# Why the truncated Sturmian sums cross and leave the exact function

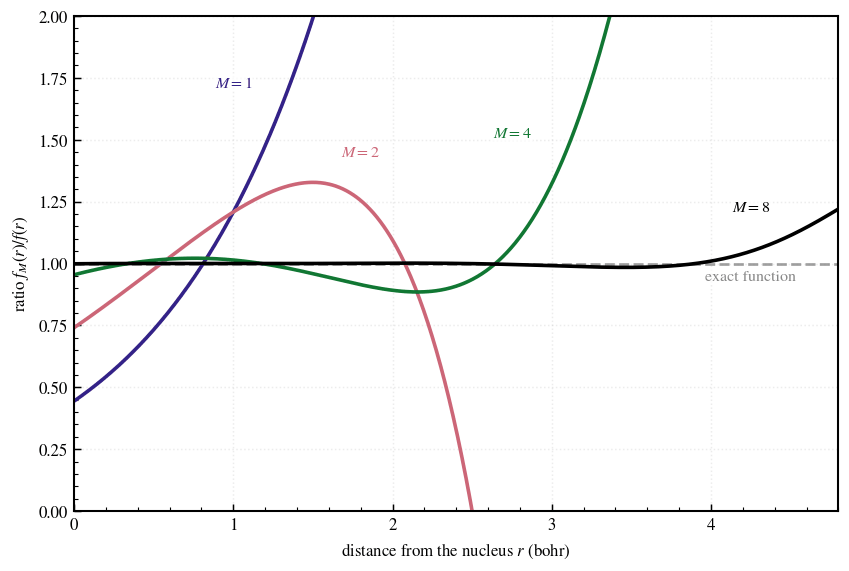

The target is the He⁺ 1s radial function (nonrelativistic, fixed nucleus), $f\propto re^{-2r}$. Its approximant $f_M$ sums the first $M$ Coulomb Sturmians, $re^{-r}$ times Laguerre polynomials, with coefficients from projection with weight $1/r$. Hence $f_M/f=e^{r}P_{M-1}(r)$, with $P_{M-1}$ a polynomial of degree $M-1$.

**Dark blue.** $P_0$ is constant, so the mismatch of exponents appears bare, as $\tfrac49e^{r}$.

**Salmon.** $P_1$ is linear. Its root is where the curve meets the bottom axis.

**Green.** The error $f_M-f$ is orthogonal, with weight $1/r$, to $re^{-r}$ times every polynomial of degree below $M$, so it changes sign at least $M$ times. It cannot do so more often: by Rolle's theorem, $P_{M-1}-e^{-r}$ has at most $M$ zeros. Count green's crossings of the dashed line. The missing one lies beyond the right edge, because the cubic's leading coefficient is negative and the curve must come back down.

**Black.** As $M\to\infty$, $P_{M-1}\to e^{-r}$ at each $r$, but no polynomial follows $e^{-r}$ forever. At the right edge $f$ is only 0.0018 of its maximum. Multiply by black's excess over 1 there: the absolute error is below 0.05% of that maximum.